**Reaction probability and activation energy from etch rates of polysilicon in F atoms**

**Question**

I have etch rates of undoped polysilicon downstream of a remote NF₃ source and want the reaction probability of F atoms at 400 K, with its temperature dependence and honest error bars. The readings are made for the exercise and rounded as data are:

T (K) | R (nm/s)
320 | 0.585
360 | 0.987
400 | 1.41
440 | 2.02
480 | 2.57

The rest of the information, also made for the exercise:

• Each rate has an independent random error of 2 %, rounding included.
• The F-atom density next to the film is n = 3.0 × 10¹⁴ cm⁻³ at all five temperatures. Its calibration has an error of 10 %, the same factor for every run.
• The cell is isothermal, so gas and film share one temperature. The thermometer may be off by a common 3 K.
• A fraction f = 0.10 ± 0.03 of the removed silicon leaves as SiF₂ and the rest as SiF₄, at every temperature.
• For the film I use an assumed atomic density N_Si = 5.0 × 10²² cm⁻³, taken without error.

All errors are standard deviations. I plotted ln R against 1/T and got a straight-looking line. Is its slope the activation energy? And which of the errors matters for what?

**Answer**

The slope of ln R is not the activation energy: it also contains the temperature dependence of the atoms' speed. Convert each rate to a reaction probability first, then fit.

**1. From rate to reaction probability**

Let g be the probability that an incident F atom reacts and ends up in a volatile product. The premises are a flat film, a Maxwellian incident flux set by n and T, and no silicon removal by species other than F atoms.

For atoms of mass m, the flux onto the film is the integral of the normal velocity u over the atoms moving towards it:

Γ = n ∫₀^∞ u √(m/2πkT) exp(−mu²/2kT) du = n √(kT/2πm) = n v/4,

where v = √(8kT/πm) is the mean speed.

The film takes up g n v/4 atoms per area and time. It loses N_Si R silicon atoms per area and time, and each carries off s fluorine atoms on average. In steady state the two fluorine counts agree:

g n v/4 = s N_Si R, hence **R = g n v/(4 s N_Si)**.

The product analysis gives s:

s = 4(1 − f) + 2f = 4 − 2f = 3.80.

Solving for g at each temperature, gᵢ = 4 s N_Si Rᵢ/(n vᵢ), with m = 19 amu:

T (K) | v (m/s) | g | ln g
320 | 597 | 0.00248 | -5.999
360 | 633 | 0.00395 | -5.535
400 | 668 | 0.00535 | -5.231
440 | 700 | 0.00731 | -4.919
480 | 731 | 0.00890 | -4.721

**2. The fit**

Take g = g₀ exp(−E/kT), with g₀ and E independent of temperature. With x = 1/(kT) and y = ln g this is a straight line:

y = ln g₀ − E x.

The relative errors of the rates are equal, so to first order the errors of the yᵢ are equal too, and the points get equal weight. Write x̄ and ȳ for the means and Sxx = Σ(xᵢ − x̄)². Least squares gives

E = −Σ(xᵢ − x̄) yᵢ / Sxx,
ln g₀ = ȳ + E x̄.

The results are

E = 106 meV,
g₀ = 0.117,
g(400 K) = g₀ exp(−E/kT) = 0.00542.

Does the line describe the data? The sum of squared residuals, divided by the square of the random error, is χ² = 3.9. Five points minus two parameters leave 3 degrees of freedom. For Gaussian errors the expected value is therefore 3, with standard deviation √6. The result lies within that band, so the readings give no reason to reject the model.

**3. Why the slope of ln R differs**

Inserting v and g into the rate gives

**R = A n T^(1/2) exp(−E/kT)**, with A = g₀ √(8k/πm)/(4 s N_Si).

Here A = 5.13 × 10⁻²² cm⁴ s⁻¹ K^(−1/2).

At fixed n, T^(1/2) is proportional to x^(−1/2), so

−d ln R/dx = E + 1/(2x) = E + kT/2.

Your plot of ln R gives a least-squares slope of 123 meV, which is 16.7 meV above E. That difference lies between the values of kT/2 at the ends of your range, 13.8 and 20.7 meV. It is also more than four times the total error of E found below, so it has to be taken out.

Does a straight-looking plot of ln R mean that its slope is the activation energy? The figure shows ln R and ln g against x at fixed n = 3.0 × 10¹⁴ cm⁻³, each relative to its fitted value at 400 K, with the readings as points. Both curves look straight over your range, but the one for R is steeper, so straightness alone does not tell you that the slope is E.

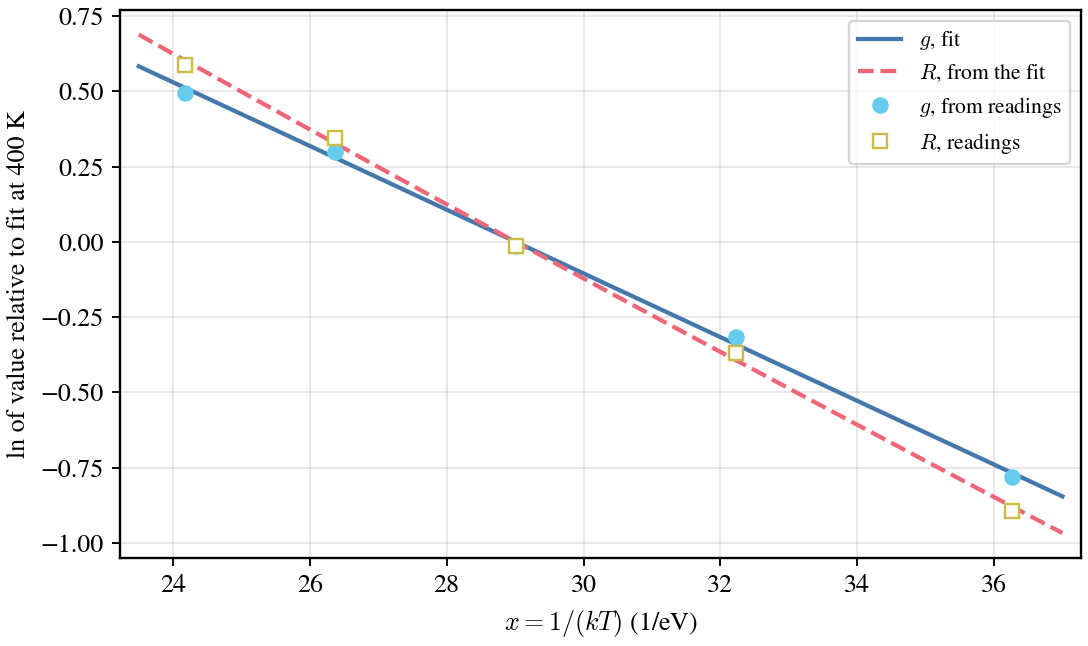

Had you held the partial pressure of F atoms fixed instead, n would be proportional to 1/T. The rate would then vary as T^(−1/2) exp(−E/kT), and the slope would be E − kT/2. The correction changes sign with the quantity that is held fixed.

**4. Random errors of the rates**

Let σ be the relative random error of one rate, which is also the error of one yᵢ. The energy is a weighted sum, E = −Σ wᵢ yᵢ with wᵢ = (xᵢ − x̄)/Sxx. Since Σ wᵢ² = 1/Sxx,

σ_E = σ/√Sxx = 2.1 meV.

Because Σ wᵢ = 0, the errors of ȳ and E are uncorrelated. Writing the line as ln g = ȳ − E(x − x̄) then gives its variance at any x:

var(ln g) = σ² [1/5 + (x − x̄)²/Sxx].

Two places on the line matter:

• At x = 0 this is the variance of ln g₀. The error is 6.3 %, because the line is extrapolated from the data to infinite temperature.
• At 400 K, close to x̄, the error is 0.90 %, smaller than that of a single reading.

The errors of ln g₀ and E are correlated, with covariance σ² x̄/Sxx. If you ignored this and added their contributions to ln g(400 K) in quadrature, you would get 8.7 %, more than five times too much. When you quote g₀ and E, quote the covariance as well, or quote g at a temperature near the middle of the data.

**5. Errors common to all runs**

*Density and product mix.* If the true density is λn, every gᵢ is too large by the factor λ. All yᵢ shift by ln λ, and since Σ wᵢ = 0, E does not change. The relative error of n, 10 %, therefore passes to g₀ and to g at every temperature. The same holds for s, whose relative error is 2σ_f/s = 1.6 %, where σ_f is the error of f.

This also shows what the rates cannot tell you. They fix E and the product A n. To get A you need n, and to get g₀ you need s and N_Si as well.

*Thermometer.* Let the true temperatures be Tᵢ + δ, while the analysis uses Tᵢ. To first order in δ, the computed yᵢ then contain an extra term:

qᵢ = δ [1/(2Tᵢ) + E/(kTᵢ²)] = kδ (xᵢ/2 + E xᵢ²).

The first part comes from the speed, the second from the exponential. The fit is linear in y, so you can fit qᵢ by itself. With

b = Σ(xᵢ − x̄) xᵢ²/Sxx

and ⟨x²⟩ for the mean of xᵢ², the shifts of the fitted values are

ΔE = −kδ (1/2 + E b),
Δ ln g₀ = kδ E (⟨x²⟩ − b x̄),
Δ ln g(x) = Δ ln g₀ − x ΔE.

For δ = +3 K these are −1.8 meV for E, −2.5 % for g₀ and 2.7 % for g(400 K). If the film is hotter than the thermometer says, the fitted E is too low.

**6. Error budget**

The four sources are independent, so for each result their contributions add in quadrature:

Source | E (meV) | g₀ (%) | g at 400 K (%)
Random, rates | 2.1 | 6.3 | 0.90
Density n | 0 | 10 | 10
Product mix s | 0 | 1.6 | 1.6
Thermometer | 1.8 | 2.5 | 2.7
Total | 2.7 | 12 | 11

The inferred parameters are therefore

**E = 105.8 ± 2.7 meV**
**g₀ = 0.117 ± 0.014**
**g(400 K) = 0.00542 ± 0.00057**

They belong to the model film with the assumed N_Si. A different value of N_Si rescales g₀ and g in proportion and leaves E as it is.

**7. What to improve**

For g₀ and for g(400 K), the density calibration contributes more than the other three sources combined. More etch runs at the same settings would not reduce that part.

For E, the calibration of n drops out. The random errors contribute most, followed by the thermometer. Repeating the whole set of five temperatures N times divides the random part by √N and leaves the thermometer part unchanged. The total error of E then tends to 1.8 meV.

If all you need is the etch rate at the same density setting and the same thermometer reading of 400 K, the errors of n and s cancel: the factors used to turn rates into g are undone when you turn g back into a rate. The thermometer error leaves the difference between the line fitted to the qᵢ and q₃ itself, Δ ln g(x₃) − q₃ = 0.047 % for δ = +3 K. The fitted line gives R = 1.43 nm/s with a relative error of 0.90 %, the random part and this difference added in quadrature.